# One nucleus, a few nuclei, many nuclei: the free-induction signal

**Student:** I have an electron spin in a silicon dot, coupled to a few nuclear spins that point randomly. Random fields dephase the electron, so its coherence should decay as a Gaussian. Why would you write a product of cosines?

**Lecturer:** Because a few spins with two orientations each produce a discrete set of fields. Let us fix the premises and see what they give.

1. The electron has spin 1/2, with operator $S_z$ and eigenvalues $\pm\tfrac12$. There are $K$ nuclei of spin 1/2, with operators $I_{kz}$ and eigenvalues $\pm\tfrac12$. All spin operators are dimensionless.
2. The magnetic field along $z$ is high enough that we drop every coupling term that changes $S_z$ or any $I_{kz}$. Couplings between nuclei are dropped too. What remains is
$$H=\hbar\omega_e S_z+\hbar\sum_k\omega_k I_{kz}+\hbar\sum_k A_k S_z I_{kz}.$$
Here $A_k$ is an angular frequency. A coupling quoted in hertz is $A_k/2\pi$.
3. At $t=0$ an ideal pulse has put the electron into $(|{\uparrow}\rangle+|{\downarrow}\rangle)/\sqrt2$, uncorrelated with the nuclei.
4. The nuclei are unpolarised and mutually uncorrelated: $\rho_N=\bigotimes_k \tfrac12\mathbb 1_k$.

The quantity we want is the electron's off-diagonal element, relative to its initial value, in the frame rotating at $\omega_e$:
$$L(t)=\frac{\rho_{\uparrow\downarrow}(t)}{\rho_{\uparrow\downarrow}(0)},\qquad \rho_{\uparrow\downarrow}=\langle{\uparrow}|\mathrm{Tr}_N\,\rho\,|{\downarrow}\rangle,\qquad \rho_{\uparrow\downarrow}(0)=\tfrac12 .$$

## From the Hamiltonian to a trace

**Student:** The nuclei precess at their own frequencies $\omega_k$. Surely that shakes the field on the electron?

**Lecturer:** Let the algebra decide. Passing to the rotating frame removes $\hbar\omega_eS_z$, because that term commutes with the rest of $H$. Define the operator
$$B=\sum_k A_kI_{kz}.$$
The rotating-frame Hamiltonian is $\hbar\sum_k\omega_kI_{kz}+\hbar S_zB$. Its two parts commute, so the evolution operator factorises:
$$U=V\left(|{\uparrow}\rangle\langle{\uparrow}|\,e^{-iBt/2}+|{\downarrow}\rangle\langle{\downarrow}|\,e^{+iBt/2}\right),\qquad V=e^{-it\sum_k\omega_kI_{kz}}.$$

Now take the off-diagonal element of $U\rho(0)U^\dagger$. The factor on the left comes from the $\uparrow$ branch. The factor on the right is the adjoint of the $\downarrow$ branch, and $(e^{+iBt/2})^\dagger=e^{-iBt/2}$. Hence
$$\rho_{\uparrow\downarrow}(t)=\tfrac12\mathrm{Tr}_N\!\left[V e^{-iBt/2}\rho_N e^{-iBt/2}V^\dagger\right]=\tfrac12\mathrm{Tr}_N\!\left[\rho_N e^{-iBt}\right].$$
The second equality uses the cyclic property of the trace, which brings $V^\dagger$ next to $V$ and joins the two exponentials of $B$. So
$$L(t)=\mathrm{Tr}_N\!\left[\rho_N e^{-iBt}\right].$$
The frequencies $\omega_k$ have cancelled. Precession about $z$ leaves $I_{kz}$ unchanged, and $I_{kz}$ is what enters $B$.

**Student:** The two half-phases added up rather than cancelling. I would have guessed that a phase on the left and a phase on the right compensate.

**Lecturer:** They would compensate for a diagonal element, where the same branch stands on both sides. Here the branches differ, and their energies differ by $\hbar B$. The coherence therefore turns at the full difference frequency.

## The product

**Student:** Then do the trace.

**Lecturer:** The terms of $B$ act on different nuclei and commute, so $e^{-iBt}$ is a product of one-nucleus operators. The state $\rho_N$ is a product as well. The trace of a tensor product is the product of the traces:
$$L(t)=\prod_{k=1}^{K}\tfrac12\mathrm{Tr}\,e^{-iA_ktI_{kz}}=\prod_{k=1}^{K}\tfrac12\left(e^{-iA_kt/2}+e^{+iA_kt/2}\right).$$
Each bracket is twice a cosine, which gives
$$\boxed{L(t)=\prod_{k=1}^{K}\cos\frac{A_kt}{2}}$$

**Student:** I distrust the half. If the coupling splits the electron line by $A$, the signal should oscillate as $\cos At$.

**Lecturer:** For one nucleus, $B$ has the eigenvalues $+A/2$ and $-A/2$. The electron line becomes a doublet at $\omega_e\pm A/2$, and its splitting is indeed $|A|$. But our frame rotates at the centre of the doublet. Seen from there, each component is displaced by half the splitting, and the average of the two rotations is $\cos(At/2)$.

**Student:** A cosine goes negative. What is a negative coherence?

**Lecturer:** A reversed spin component. From the definition of the matrix element,
$$\langle S_x\rangle=\mathrm{Re}\,\rho_{\uparrow\downarrow}=\tfrac12L(t),\qquad \langle S_y\rangle=0,$$
where the second relation holds because $L$ is real. Where $L=-1$, the electron spin points along $-x$ with its full initial length.

## What "unpolarised" is doing

**Student:** You assumed a maximally mixed nuclear state. Suppose my nucleus is instead in the pure state $(|{+}\rangle+|{-}\rangle)/\sqrt2$. There is no randomness in that state. Does the coherence survive?

**Lecturer:** No, the signal is the same. The operator $e^{-iBt}$ is diagonal in the basis of the $I_{kz}$, so the trace contains the diagonal elements of $\rho_N$ and nothing else. Your pure state has diagonal elements $\tfrac12,\tfrac12$, just as the mixed state has. In your case the electron loses its coherence by becoming entangled with the nucleus. In the mixed case one may say that every run has a fixed but unknown frequency. The electron signal is identical.

**Student:** And if the two orientations are not equally likely?

**Lecturer:** Give one nucleus the populations $(1+P)/2$ for $I_z=+\tfrac12$ and $(1-P)/2$ for $I_z=-\tfrac12$. Its factor becomes
$$\frac{1+P}{2}e^{-iAt/2}+\frac{1-P}{2}e^{+iAt/2}=\cos\frac{At}{2}-iP\sin\frac{At}{2}.$$
For $P=0$ this is our cosine. For $P=\pm1$ it is a pure phase of modulus 1, a shifted frequency without dephasing. Premise 4 is therefore what makes each factor real and lets it pass through zero.

## Beats

**Student:** Where do beats come from?

**Lecturer:** Take two nuclei and use the product formula for cosines:
$$\cos\frac{A_1t}{2}\cos\frac{A_2t}{2}=\frac12\left[\cos\frac{(A_1+A_2)t}{2}+\cos\frac{(A_1-A_2)t}{2}\right].$$
If the two couplings differ in magnitude, two tones of equal amplitude and different frequency add up, and that is a beat. Expanding the general product in the same way gives
$$L(t)=\frac1{2^K}\sum_{s_1=\pm1}\cdots\sum_{s_K=\pm1}\cos\!\left(\frac t2\sum_k s_kA_k\right),$$
one term for each of the $2^K$ nuclear configurations. The signs of the $A_k$ drop out because each cosine in the product is even.

**Student:** So when does the full coherence come back?

**Lecturer:** $|L|=1$ requires every factor to have modulus 1, so every $A_kt/2$ must be a multiple of $\pi$. One nucleus meets this condition periodically, at multiples of $2\pi/|A|$. Its signal does not decay at all within our premises.

## The Gaussian, and its price

**Student:** Yet I can fit a Gaussian to the start of the curve.

**Lecturer:** You can match the curvature at the start. The mean of $B$ is zero. Its mean square is
$$\sigma^2=\mathrm{Tr}_N[\rho_NB^2]=\frac14\sum_kA_k^2,$$
because the cross terms vanish for uncorrelated, unpolarised nuclei and each $I_{kz}^2$ equals $\tfrac14$. Expanding $\mathrm{Tr}_N[\rho_Ne^{-iBt}]$ to second order gives $L=1-\sigma^2t^2/2+O(t^4)$. The function $e^{-\sigma^2t^2/2}$ begins in the same way. That agreement holds for any $K$, even $K=1$, so it cannot tell you whether the whole signal is Gaussian.

**Student:** Then give me a criterion for the whole signal.

**Lecturer:** Measure time in units of $1/\sigma$ and measure each nucleus by its share of the sum of squares:
$$\tau=\sigma t,\qquad p_k=\frac{A_k^2}{\sum_jA_j^2},\qquad \sum_kp_k=1.$$
Then $|A_k|t/2=\sqrt{p_k}\,\tau$, and
$$L=\prod_k\cos(\sqrt{p_k}\,\tau).$$
Let $p_{\max}$ be the largest share. Consider a sequence of baths. I claim that $L\to e^{-\tau^2/2}$, uniformly on every bounded interval of $\tau$, if and only if $p_{\max}\to0$.

**Student:** Start with the "if".

**Lecturer:** Define $f(x)=-\ln\cos x-x^2/2$ for $0\le x<\pi/2$. Then
$$f(0)=0,\qquad f'(x)=\tan x-x,\qquad f'(0)=0,\qquad f''(x)=\tan^2x\ge0,$$
so $f\ge0$. For an upper bound, restrict $x$ to $0\le x\le1$. The tangent is convex there and lies below its chord, so $\tan x\le x\tan1$. Since $1<\pi/3$, we have $\tan1<\sqrt3$. Thus $f''\le3x^2$, and integrating twice from zero gives $f\le x^4/4$.

Put $x=\sqrt{p_k}\,\tau$ and sum over $k$. For $\tau\ge0$ and $p_{\max}\tau^2\le1$,
$$0\le-\ln L-\frac{\tau^2}{2}\le\frac{\tau^4}{4}\sum_kp_k^2\le\frac{\tau^4}{4}\,p_{\max}.$$
The last step uses $p_k^2\le p_{\max}p_k$ and $\sum_kp_k=1$. Exponentiating,
$$e^{-\tau^2/2}\,e^{-p_{\max}\tau^4/4}\le L\le e^{-\tau^2/2}.$$
On a bounded interval the condition $p_{\max}\tau^2\le1$ is eventually satisfied as $p_{\max}\to0$, and the two bounds close on the Gaussian.

**Student:** And the "only if"? Perhaps one strong nucleus gets washed out by a crowd of weak ones.

**Lecturer:** A zero cannot be washed out in a product. The strongest nucleus makes $L=0$ at
$$\tau_0=\frac{\pi}{2\sqrt{p_{\max}}},\qquad\text{where the Gaussian equals}\qquad e^{-\pi^2/(8p_{\max})}.$$
Suppose $p_{\max}$ does not tend to zero. Then some $\delta>0$ satisfies $p_{\max}\ge\delta$ for infinitely many baths of the sequence. For those baths $\tau_0$ lies in the fixed interval from 0 to $\pi/(2\sqrt\delta)$, and the difference between Gaussian and signal there is at least $e^{-\pi^2/(8\delta)}$. It does not shrink, so there is no uniform convergence.

**Student:** So must the couplings be equal?

**Lecturer:** No. What must vanish is the largest share. Since the $K$ shares add up to 1, $p_{\max}\ge1/K$, so the limit does need ever more nuclei. But a large $K$ alone is insufficient: one nucleus that keeps a fixed share of $\sum_kA_k^2$ spoils it.

The scaled time $\tau=\sigma t$ is varied here for a single nucleus and for two baths with $K=9$, one with equal shares and one in which a single nucleus holds a share of 4/5 and the other eight divide the rest equally. All the signals start along the Gaussian, and the bath with equal shares stays close to it. The bath with the dominant nucleus has just as many spins, yet its signal passes through zero and becomes clearly negative.

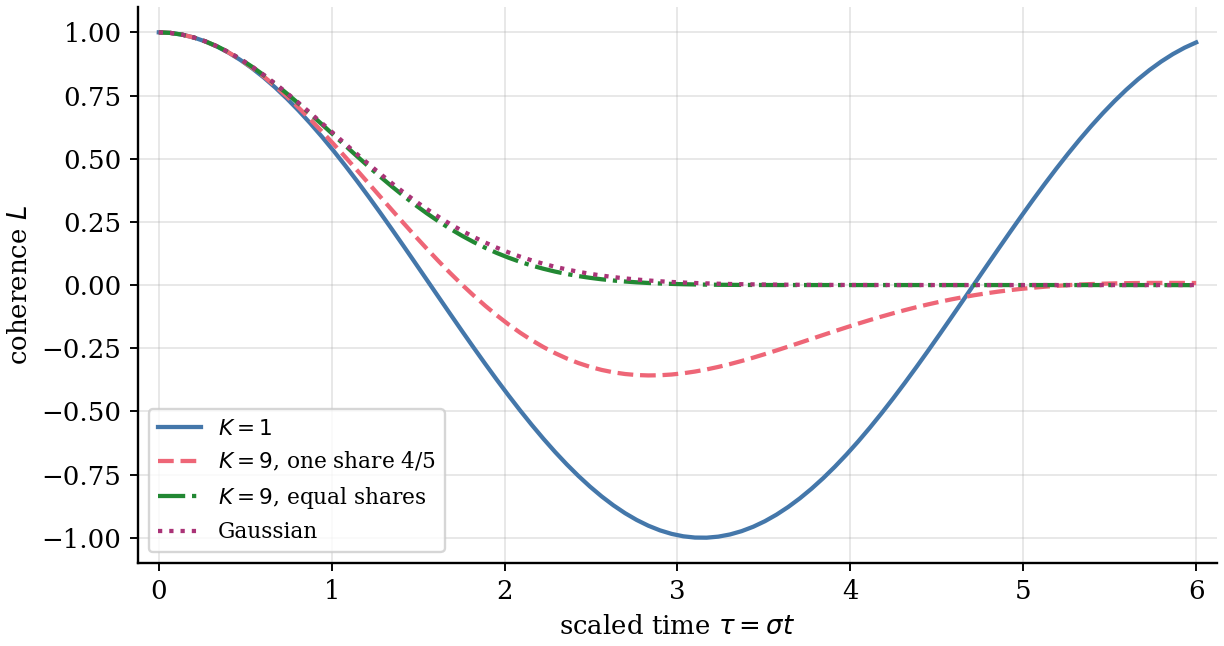

## One nucleus in a MOS dot

**Student:** Now a concrete case. A MOS dot in enriched silicon happens to contain a single $^{29}$Si nucleus, with a coupling of 450 kHz. What do I see?

**Lecturer:** We treat this as a model dot: the $^{29}$Si is the one nucleus with spin 1/2 that couples to the electron, and premises 1 to 4 hold. The stated coupling is $A/2\pi$, so $A$ = 2.83 × 10⁶ s⁻¹. With $K=1$ the share is $p_{\max}=1$, as far from the Gaussian limit as it can be. The signal is
$$L(t)=\cos\frac{At}{2}.$$
The electron line is a doublet, displaced by 225 kHz to either side of its centre.

**Student:** I would still fit my Gaussian to the start and quote a dephasing time.

**Lecturer:** Then let us compute what you would quote. With $\sigma=|A|/2$ your curve is $e^{-A^2t^2/8}$. It reaches $1/e$ at
$$T=\frac{2\sqrt2}{|A|},$$
which is 1.00 µs. Now compare that curve with the signal at four times, the first of which is chosen freely:

| Time | $t$ (µs) | $L(t)$ | Matched Gaussian |
|---|---|---|---|
| chosen early time | 0.5 | 0.760 | 0.779 |
| $\pi/\lvert A\rvert$ | 1.11 | 0 | 0.291 |
| $2\pi/\lvert A\rvert$ | 2.22 | −1 | 0.00719 |
| $4\pi/\lvert A\rvert$ | 4.44 | 1 | 2.68 × 10⁻⁹ |

**Student:** At 2.22 µs my fit says that almost nothing is left, and the spin is back at full length.

**Lecturer:** At full length and reversed, along $-x$. At 4.44 µs it is back along $+x$. The time $T$ describes the initial curvature of this signal; the signal itself is a lossless oscillation with period 4.44 µs.